Dear colleague,

My first calculation below, of the [100] phonons of copper in the embedded-atom method, is \textbf{wrong}: it gives the transverse branches a stiffness they do not have. I then show you how to catch the error, repair it and find its size.

\paragraph{Premises.}
Atoms of mass $M$ vibrate harmonically on a Bravais lattice with energy
\begin{equation}
E=\sum_i F(\rho_i)+\frac12\sum_{i\ne j}\phi(r_{ij}),\qquad \rho_i=\sum_{j\ne i}f(r_{ij}).
\end{equation}
Expand the embedding function $F$ about the equilibrium density. Its linear term is a pair sum, which turns $\phi$ into $\phi_{\rm eff}=\phi+2F'f$. Its quadratic term is $\frac12F''\sum_i(\delta\rho_i)^2$, with $\delta\rho_i$ taken to first order in the displacements.

Consider the wave $\mathbf u_i=U\mathbf e\cos\chi_i$, with unit polarisation $\mathbf e$ and phase $\chi_i=\mathbf q\cdot\mathbf R_i-\omega t$ at site $\mathbf R_i$. A normal mode obeys $D\mathbf e=\omega^2\mathbf e$ and has mean potential energy $M\omega^2U^2/4$ per atom. Summed over neighbour vectors $\mathbf r_j$, the pair part of $MD$ is
\begin{equation}
P=\sum_j\Big[\phi_{\rm eff}''\,\hat{\mathbf r}_j\hat{\mathbf r}_j^T+\frac{\phi_{\rm eff}'}{r_j}\big(1-\hat{\mathbf r}_j\hat{\mathbf r}_j^T\big)\Big](1-\cos\mathbf q\cdot\mathbf r_j).
\end{equation}

I model copper as fcc with cube edge $a$. I assume that $f$ ends after the first neighbour shell and $\phi_{\rm eff}$ after the second. At these shells $\phi_{\rm eff}$ has curvatures $k_1$, $k_2$ and, by assumption, zero slope, so the crystal is unstressed. Put $A=F''f'^2$, with $f'$ taken at the first shell. For $\mathbf q=q\hat{\mathbf x}$ put $\theta=qa/2$; the zone boundary is $\theta=\pi$. The eight first neighbours at $x=\pm a/2$ and two second neighbours at $x=\pm a$ give a diagonal $P$:
\begin{align}
P_{xx}&=4k_1(1-\cos\theta)+2k_2(1-\cos2\theta),\\
P_{yy}=P_{zz}&=2k_1(1-\cos\theta).
\end{align}

\paragraph{The wrong attempt.}
The density responds to the wave through the vector
\begin{equation}
\mathbf g(\mathbf q)=\sum_j f'(r_j)\,\hat{\mathbf r}_j\sin(\mathbf q\cdot\mathbf r_j),
\end{equation}
which along [100] equals $4\sqrt2\,f'\sin\theta\;\hat{\mathbf x}$. Density is a scalar, the false argument runs, so the length of $\mathbf g$ fixes the response:
\begin{equation}
\delta\rho_i=-U\,|\mathbf g|\sin\chi_i.\qquad\text{(wrong)}\label{eq:fault}
\end{equation}
This costs a mean energy $F''|\mathbf g|^2U^2/4$ per atom, so every branch gains $F''|\mathbf g|^2=32A\sin^2\theta$. The transverse frequency becomes
\begin{equation}
M\tilde\omega_T^2=2k_1(1-\cos\theta)+32A\sin^2\theta.\qquad\text{(wrong)}\label{eq:wrong}
\end{equation}

\paragraph{The symptom.}
A long transverse wave is locally a uniform shear, so its speed must reproduce the static modulus $C_{44}$. With mass density $4M/a^3$, Eq.~\eqref{eq:wrong} gives
\begin{equation}
\tilde C_{44}=\lim_{q\to0}\frac{4M}{a^3}\frac{\tilde\omega_T^2}{q^2}=\frac{k_1+32A}{a}.\qquad\text{(wrong)}
\end{equation}
Now apply the static shear $u_y=\gamma x$. To first order, two bonds of each atom lengthen by $\gamma a/(2\sqrt2)$ and two shorten equally. The density change therefore starts at order $\gamma^2$, and $F''$ enters the energy at order $\gamma^4$. The harmonic energy per atom is $k_1a^2\gamma^2/8$; equating it to $C_{44}a^3\gamma^2/8$ gives $C_{44}=k_1/a$. For $A\ne0$, one energy function has produced two different shear moduli.

\paragraph{The faulty line.}
It is Eq.~\eqref{eq:fault}. A bond changes length by the projection of the relative displacement on the bond, so the scalar $\delta\rho_i$ must contain the polarisation.

\paragraph{The mended derivation.}
Keeping that projection,
\begin{align}
\delta\rho_i&=U\sum_j f'(r_j)\,(\hat{\mathbf r}_j\cdot\mathbf e)\big[\cos(\chi_i+\mathbf q\cdot\mathbf r_j)-\cos\chi_i\big]\nonumber\\
&=-U\,(\mathbf g\cdot\mathbf e)\sin\chi_i,
\end{align}
because the terms in $\cos\chi_i$ cancel between $\mathbf r_j$ and $-\mathbf r_j$. The mean cost per atom is $F''(\mathbf g\cdot\mathbf e)^2U^2/4$, hence
\begin{equation}
MD(\mathbf q)=P(\mathbf q)+F''\,\mathbf g\,\mathbf g^T.
\end{equation}
The added matrix has rank one wherever it is nonzero; the attempt replaced it by $F''|\mathbf g|^2$ times the unit matrix. An eigenvector of $P$ normal to $\mathbf g$ keeps its frequency. Since $(\delta\rho_i)^2$ couples any two neighbours of site $i$, the force constants reach up to twice the range of $f$.

Along [100], $\mathbf g$ is longitudinal, so
\begin{align}
M\omega_L^2&=4k_1(1-\cos\theta)+2k_2(1-\cos2\theta)+32A\sin^2\theta,\\
M\omega_T^2&=2k_1(1-\cos\theta).
\end{align}
The transverse slope now returns $C_{44}=k_1/a$. Embedding still acts on this branch, through $F'$ in $\phi_{\rm eff}$.

\paragraph{The size of the error.}
The longitudinal slope gives $C_{11}=(2k_1+4k_2+32A)/a$. Stretching all lengths by $1+\epsilon$ costs, per atom,
\begin{equation}
\big(\tfrac32k_1+\tfrac32k_2+36A\big)a^2\epsilon^2=\tfrac38(C_{11}+2C_{12})a^3\epsilon^2,
\end{equation}
so $C_{12}=(k_1+32A)/a$. The wrong transverse wave thus travels with $C_{12}$ in place of $C_{44}$, and
\begin{equation}
\frac{\tilde\omega_T^2}{\omega_T^2}=1+\frac{C_{12}-C_{44}}{C_{44}}\cos^2\frac\theta2.
\end{equation}

I fit the compiled room-temperature values listed by Blaschke, $C_{11}=168.3$~GPa, $C_{12}=121.2$~GPa and $C_{44}=75.7$~GPa, with $M=63.546$~amu and an assumed $a=0.36$~nm. Then $k_1=27.3$~N/m, $k_2=-2.57$~N/m and $A=0.512$~N/m. The model's frequencies $\omega/2\pi$, in THz, are:

\begin{center}
\begin{tabular}{ccccc}
$\theta/\pi$ & $L$ & $T$ & $T$ (wrong) & excess (\%)\\
\hline
1/4 & 2.90 & 1.96 & 2.41 & 23.0\\
1/2 & 5.26 & 3.62 & 4.13 & 14.0\\
3/4 & 6.74 & 4.73 & 4.93 & 4.3\\
1 & 7.23 & 5.12 & 5.12 & 0
\end{tabular}
\end{center}

The error is largest at long wavelength, where the model's transverse sound speed comes out as 3.66 instead of 2.89~km/s. That excess, $\sqrt{C_{12}/C_{44}}-1$ or 26.5\%, is independent of $a$ and $M$. Both calculations agree on the whole longitudinal branch and at the zone boundary, where $\mathbf g$ vanishes. To tell them apart, use your transverse data at small $q$.

The wrong transverse branch leaves the origin 26.5\% too steeply and stays above the mended one until the two meet at the zone boundary, at 5.12~THz. The figure shows both, with the longitudinal branch common to the two calculations, as $\omega/2\pi$ against $\theta/\pi$ along [100] for the values of $k_1$, $k_2$ and $A$ fitted to copper.

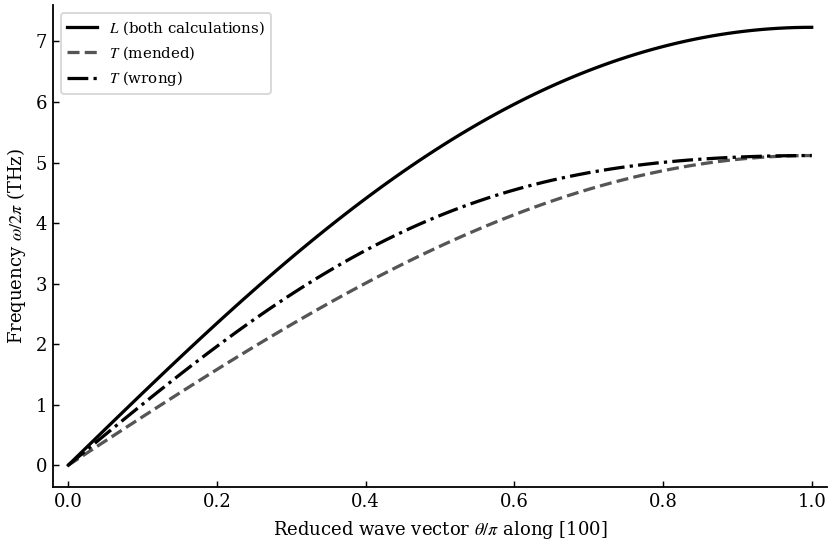

With best regards